# Saturation of soft information for exponential threshold tails

A cell stores one of two levels, erased (E) or programmed (P), with mean threshold voltages $\mu_E<\mu_P$. Write $D=\mu_P-\mu_E$ for the separation, $m=(\mu_E+\mu_P)/2$ for the midpoint and $b>0$ for the decay length. The threshold $V$ of a cell at level $i$ has the Laplace density

$$p(V|i)=\frac{1}{2b}\,e^{-|V-\mu_i|/b},\qquad i=E,P.$$

The log-likelihood ratio is $L(V)=\ln[p(V|P)/p(V|E)]$, with the natural logarithm, so positive values favour P. The two levels are equally likely. The statement under comment is:

> $L$ is linear in $V$ between the means and saturates at $\pm D/b$ outside them, whereas the Gaussian ratio is unbounded.

## Comment 1, on "linear between the means"

**Problem.** Find $L(V)$ for every $V$. Which of its features depend on $D$, and which on $b$ alone?

**Solution.** The prefactors $1/(2b)$ cancel, which leaves

$$L(V)=\frac{|V-\mu_E|-|V-\mu_P|}{b}.$$

The signs inside the bars define three regions.

- For $V\le\mu_E$ the numerator is $(\mu_E-V)-(\mu_P-V)=-D$.
- For $\mu_E\le V\le\mu_P$ it is $(V-\mu_E)-(\mu_P-V)=2(V-m)$.
- For $V\ge\mu_P$ it is $(V-\mu_E)-(V-\mu_P)=D$.

Hence

$$L(V)=\begin{cases}-D/b, & V\le\mu_E\\ 2(V-m)/b, & \mu_E\le V\le\mu_P\\ +D/b, & V\ge\mu_P.\end{cases}$$

The pieces join at the means, because $V-m=\pm D/2$ there. The slope between the means is $2/b$: moving up by $dV$ raises $\ln p(V|P)$ by $dV/b$ and lowers $\ln p(V|E)$ by the same amount. The separation does not enter this slope. It sets the length of the ramp, and through that length the height of the plateaus.

## Comment 2, on "equally likely"

**Problem.** The priors do not appear in $L$. What does their equality contribute? What error probability does a plateau stand for, and how often does a cell land on the wrong plateau?

**Solution.** With priors $\pi_E$ and $\pi_P$, Bayes' theorem gives

$$\ln\frac{P(P|V)}{P(E|V)}=L(V)+\ln\frac{\pi_P}{\pi_E}.$$

Equal priors remove the last term, so $L$ itself is the logarithm of the posterior odds. Unequal priors would shift both plateaus of the posterior log-odds by the same amount.

Put $\Lambda=D/b$. For equal priors $P(E|V)=1/(1+e^{L(V)})$, so every reading above $\mu_P$ carries the same probability of being an erased cell:

$$P(E|V)=\frac{1}{1+e^{\Lambda}},\qquad V\ge\mu_P.$$

Counting cells confirms this. Half of the programmed cells lie above $\mu_P$. The fraction of erased cells there is

$$\int_{\mu_P}^{\infty}\frac{1}{2b}e^{-(V-\mu_E)/b}\,dV=\tfrac12 e^{-\Lambda}.$$

The erased share of the cells above $\mu_P$ is therefore $e^{-\Lambda}/(1+e^{-\Lambda})=1/(1+e^{\Lambda})$.

A hard read with its reference at $m$ misjudges an erased cell with probability

$$P_{\rm err}=\int_{m}^{\infty}\frac{1}{2b}e^{-(V-\mu_E)/b}\,dV=\tfrac12 e^{-\Lambda/2},$$

and by symmetry a programmed cell equally often. Dividing the two integrals shows that a fraction $e^{-\Lambda/2}$ of the misjudged cells sits on the wrong plateau, where $|L|$ has its largest value.

Once a read reference stands at $\mu_P$, a further one above it separates only readings with identical posterior odds and adds no information about the stored level. The same holds for a further reference below one at $\mu_E$.

## Comment 3, on "common decay length"

**Problem.** Give the levels different decay lengths $b_E$ and $b_P$. Does the ratio still saturate?

**Solution.** The normalising factors no longer cancel. At a distance $u\ge0$ outside the means,

$$L(\mu_P+u)=\ln\frac{b_E}{b_P}+\frac{D+u}{b_E}-\frac{u}{b_P},$$

$$L(\mu_E-u)=\ln\frac{b_E}{b_P}+\frac{u}{b_E}-\frac{D+u}{b_P}.$$

Both expressions have the outward slope

$$\frac{dL}{du}=\frac1{b_E}-\frac1{b_P}.$$

This vanishes if and only if $b_E=b_P$, so a plateau requires equal decay lengths. If $b_P>b_E$, then $L\to+\infty$ on both sides: a sufficiently low reading then favours the programmed level, because that level has the longer tail. Exponential tails alone do not give saturation; the tails must also fall at the same rate.

## Comment 4, on "unlike the Gaussian ratio"

**Problem.** Replace both densities by Gaussians with the same means and the same variance as the Laplace densities. Compare the two ratios.

**Solution.** The Laplace variance is

$$\sigma^2=\int_0^\infty \frac{x^2}{b}\,e^{-x/b}\,dx=2b^2.$$

For two Gaussians of variance $\sigma^2$,

$$L_G(V)=\frac{(V-\mu_E)^2-(V-\mu_P)^2}{2\sigma^2}=\frac{D(V-m)}{\sigma^2}=\frac{D(V-m)}{2b^2}.$$

The squares of $V$ cancel, but a linear term survives at every $V$, so $L_G$ has no bound. In the Laplace case the linear terms cancel too, once $V$ lies on the same side of both means.

The slope of $L_G$ exceeds the Laplace slope $2/b$ when $D/(2b^2)>2/b$, that is, when $\Lambda>4$. In that case $|L_G|>|L|$ at every $V\ne m$: the Gaussian ratio is steeper on the ramp, and beyond the ramp it keeps growing while $L$ stays constant. Applied to cells with Laplace statistics, it then overstates the evidence in every reading away from the midpoint.

## Comment 5, on use in a cycled NOR array

**Problem.** Model a cycled NOR array by Laplace levels with assumed means $\mu_E=$ 2.0 V and $\mu_P=$ 5.0 V and an assumed common decay length $b=$ 0.3 V. The low-side tail of the programmed level represents charge leakage; the model gives the other tails the same decay length. One bit, equally likely to be either level, is written as the same level into three cells, whose threshold displacements are independent. The cells read 1.0 V, 4.6 V and 4.7 V. Which level does the soft information favour? What does the Gaussian ratio of equal variance say? How does each verdict depend on the lowest reading?

**Solution.** The plateau height is $\Lambda=D/b=$ 10. For a single cell, a plateau reading leaves an error probability of 4.54 × 10⁻⁵. The hard read at $m$ errs with probability 0.00337, and a fraction 0.00674 of its errors lies on the wrong plateau.

For independent displacements the joint density at each level is a product, so the ratios of the three cells add. The first reading lies below $\mu_E$ and takes the plateau value $-\Lambda$. The other two lie on the ramp and take $2(V-m)/b$.

| Reading (V) | Laplace $L$ | Gaussian $L_G$ |
|---|---:|---:|
| 1.0 | −10 | −41.7 |
| 4.6 | 7.33 | 18.3 |
| 4.7 | 8 | 20 |
| Sum | 5.33 | −3.33 |

The Laplace sum is positive and favours the programmed level, with a posterior probability of 0.00480 for the erased level. The Gaussian sum is negative. It assigns the erased level a probability of 0.966 and reverses the decision.

The reversal comes from the first cell. With the other two readings fixed, the Gaussian sum vanishes when $V_1+V_2+V_3=3m$, that is, at

$$V_1=3m-V_2-V_3,$$

which is 1.20 V here. Any lower first reading turns the Gaussian verdict to erased. The Laplace sum cannot fall below $L(V_2)+L(V_3)-\Lambda$, which is the positive sum in the table. In this model no value of the first reading, however low, can overturn the other two cells.

$V_1$ is varied in the plot of the two summed ratios, with the other readings held at 4.6 V and 4.7 V, the means at 2.0 V and 5.0 V, and $b=$ 0.3 V. Below $\mu_E$ the Laplace sum stays constant and positive, while the Gaussian sum keeps falling and changes sign at 1.20 V.

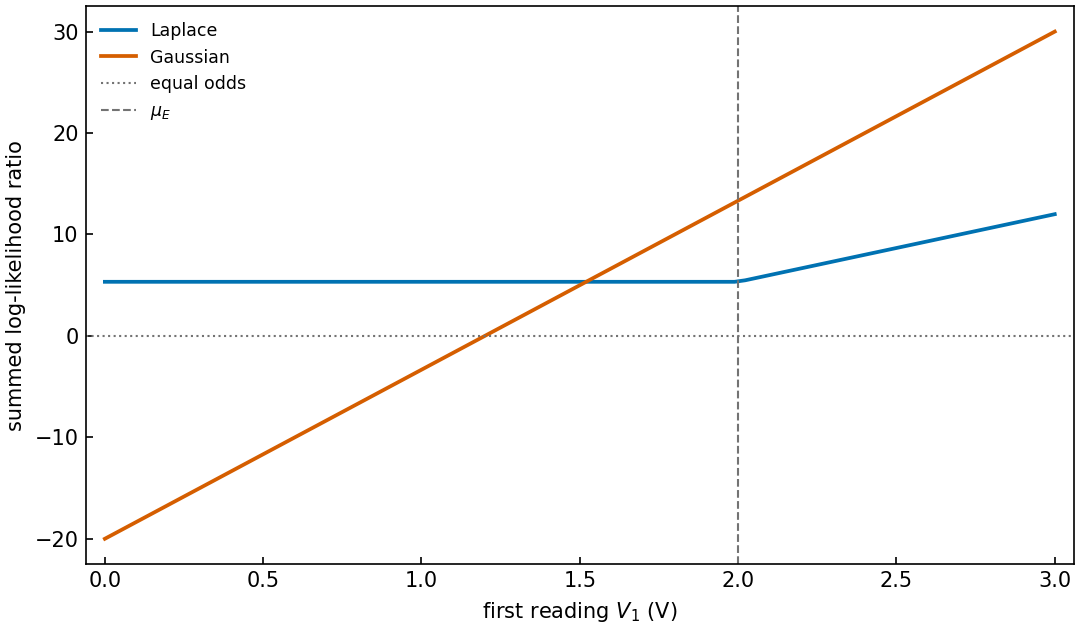

The general bound follows from $-\Lambda\le L\le\Lambda$: changing one reading alters the summed soft information by at most $2D/b$. For the Gaussian ratio no such bound exists.